## Why is 2T + V not zero in a compressed Thomas–Fermi cell, and what is the pressure?

I model compressed iron as neutral spherical Wigner–Seitz cells of radius $R$ = 0.8 Å, each with a fixed point nucleus ($Z$ = 26, atomic mass 55.85 amu) at its centre. The cell volume is $\Omega$ = 2.145 Å³ and the mass density is 43.2 g/cm³. The electrons obey nonrelativistic Thomas–Fermi theory at zero temperature, without exchange or correlation.

For a free atom the kinetic energy $T$ and Coulomb energy $V$ satisfy $2T+V=0$. What replaces this in the cell, and what are $T$, $V$ and the pressure $P$?

## Answer

Write $e^2=q_e^2/4\pi\varepsilon_0$ and $E=T+V$, and define $P=-dE/d\Omega$ at fixed electron number.

**Hard walls.** Let the wavefunction vanish on a wall of fixed shape and size $L$, so that $\Omega\propto L^3$. In the coordinates $\mathbf s_i=\mathbf r_i/L$ the boundary is fixed and

$$H=-\frac{\hbar^2}{2mL^2}\sum_i\nabla_{\mathbf s_i}^2+W(L\mathbf s_1,L\mathbf s_2,\dots).$$

For a nondegenerate eigenstate and a potential energy $W$ with no explicit dependence on $L$, the Hellmann–Feynman theorem gives

$$3P\Omega=-L\frac{dE}{dL}=2T-\Big\langle\sum_i\mathbf r_i\cdot\nabla_iW\Big\rangle .$$

With the nucleus at the origin, the Coulomb $W$ is homogeneous of degree $-1$. Euler's theorem then yields

$$3P\Omega=2T+V.\tag{1}$$

**Thomas–Fermi theory.** Here $E$ is the minimum, over densities holding $Z$ electrons in the cell, of

$$E[n]=\frac35\int n\,\varepsilon_F\,d^3r-Ze^2\int\frac{n}{r}\,d^3r+\frac{e^2}{2}\iint\frac{n(\mathbf r)\,n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r',$$

where $\varepsilon_F=\hbar^2(3\pi^2n)^{2/3}/2m$. Put $n=R^{-3}\nu(r/R)$. At fixed $\nu$ the electron number is constant, $T\propto R^{-2}$ and $V\propto R^{-1}$. Since $E$ is stationary in $\nu$, the change of $\nu$ with $R$ drops out of the derivative. Hence $-R\,dE/dR=2T+V$, which is (1) again. Combining this with $E=T+V$ gives

$$T=-\frac{d(RE)}{dR},\qquad V=\frac1R\frac{d(R^2E)}{dR}.$$

**Solving the cell.** Stationarity means $\varepsilon_F(r)+U(r)=\mu$, with $U$ the electrostatic energy of an electron and $\mu$ the chemical potential. Neutrality makes $U$ and $dU/dr$ vanish at $R$. With the Bohr radius $a_0$, set

$$\varepsilon_F=\frac{Ze^2\phi(x)}{r},\qquad x=\frac rb,\qquad b=\frac{a_0}{2}\Big(\frac{3\pi}{4}\Big)^{2/3}Z^{-1/3}.$$

Poisson's equation, $\nabla^2\varepsilon_F=4\pi e^2n$ for $r>0$, becomes

$$\phi''=\frac{\phi^{3/2}}{\sqrt x},\qquad\phi(0)=1,\qquad X\phi'(X)=\phi(X),\qquad X=\frac Rb .$$

Using $4\pi r^2n\,dr=Z\phi^{3/2}\sqrt x\,dx$ and $V=\tfrac12\int n\,(U-Ze^2/r)\,d^3r$, we obtain

$$T=\frac35E_0I_{5/2},\qquad V=\frac{E_0}{2}\Big[\frac{\phi(X)}{X}-I_{3/2}-I_{5/2}\Big],$$

with $E_0=Z^2e^2/b$ and $I_p=\int_0^X\phi^p\,x^{-1/2}\,dx$.

**Numbers.** The data give $b$ = 0.1581 Å, $X$ = 5.0587 and $E_0$ = 61.5523 keV. Solving the boundary-value problem numerically gives

- $\phi(X)$ = 0.19092
- $I_{3/2}$ = 1.622138
- $I_{5/2}$ = 1.152182

Therefore $T$ = 42.5517 keV and $V$ = -84.2214 keV, so that $2T+V$ = 882 eV. By (1), the pressure of the model is

$P$ = 882 eV / (3 × 2.145 Å³) = 137 eV/Å³ = **2.20 × 10⁴ GPa**.

**Check at the cell boundary.** Move the wall outward by $d\Omega$. Because $E-\mu\int n\,d^3r$ is stationary in $n$, the first-order change of $E$ comes from the added shell:

$$dE=\Big[\tfrac35n\varepsilon_F+nU-\mu n\Big]_{r=R}d\Omega .$$

There $U=0$ and $\varepsilon_F=\mu$, so

$$P=\tfrac25\,n(R)\,\mu .$$

With $\mu=Ze^2\phi(X)/R$ = 89.3 eV and $n(R)$ = 3.84 Å⁻³, this gives 2.20 × 10⁴ GPa, in agreement with (1). The virial pressure thus equals the pressure of a free Fermi gas at the boundary density.

Compared with the mean density $Z/\Omega$ = 12.1 Å⁻³, the Thomas–Fermi density $n(r)$, plotted for $Z$ = 26 and $R$ = 0.8 Å, is far higher near the nucleus and lower in the outer part of the cell. It levels off at the wall to $n(R)$ = 3.84 Å⁻³, the value that sets the pressure. Since the pressure of a free Fermi gas scales as $n^{5/3}$, spreading the electrons uniformly would overestimate $P$ by a factor of 6.8.

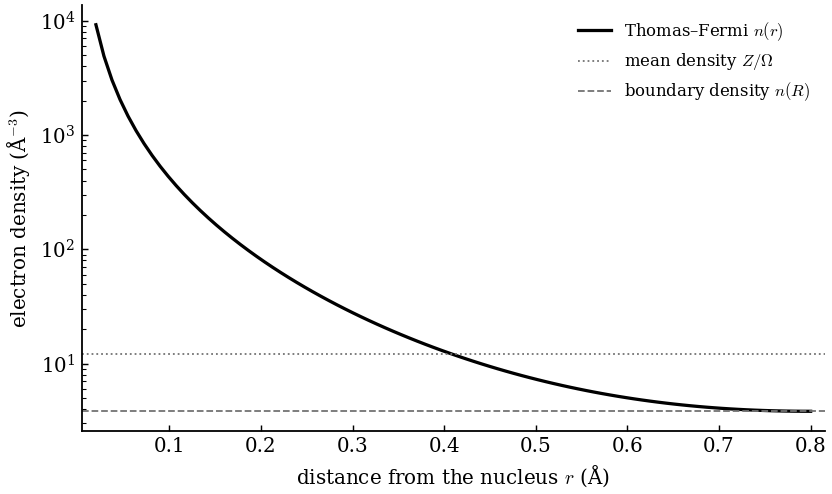

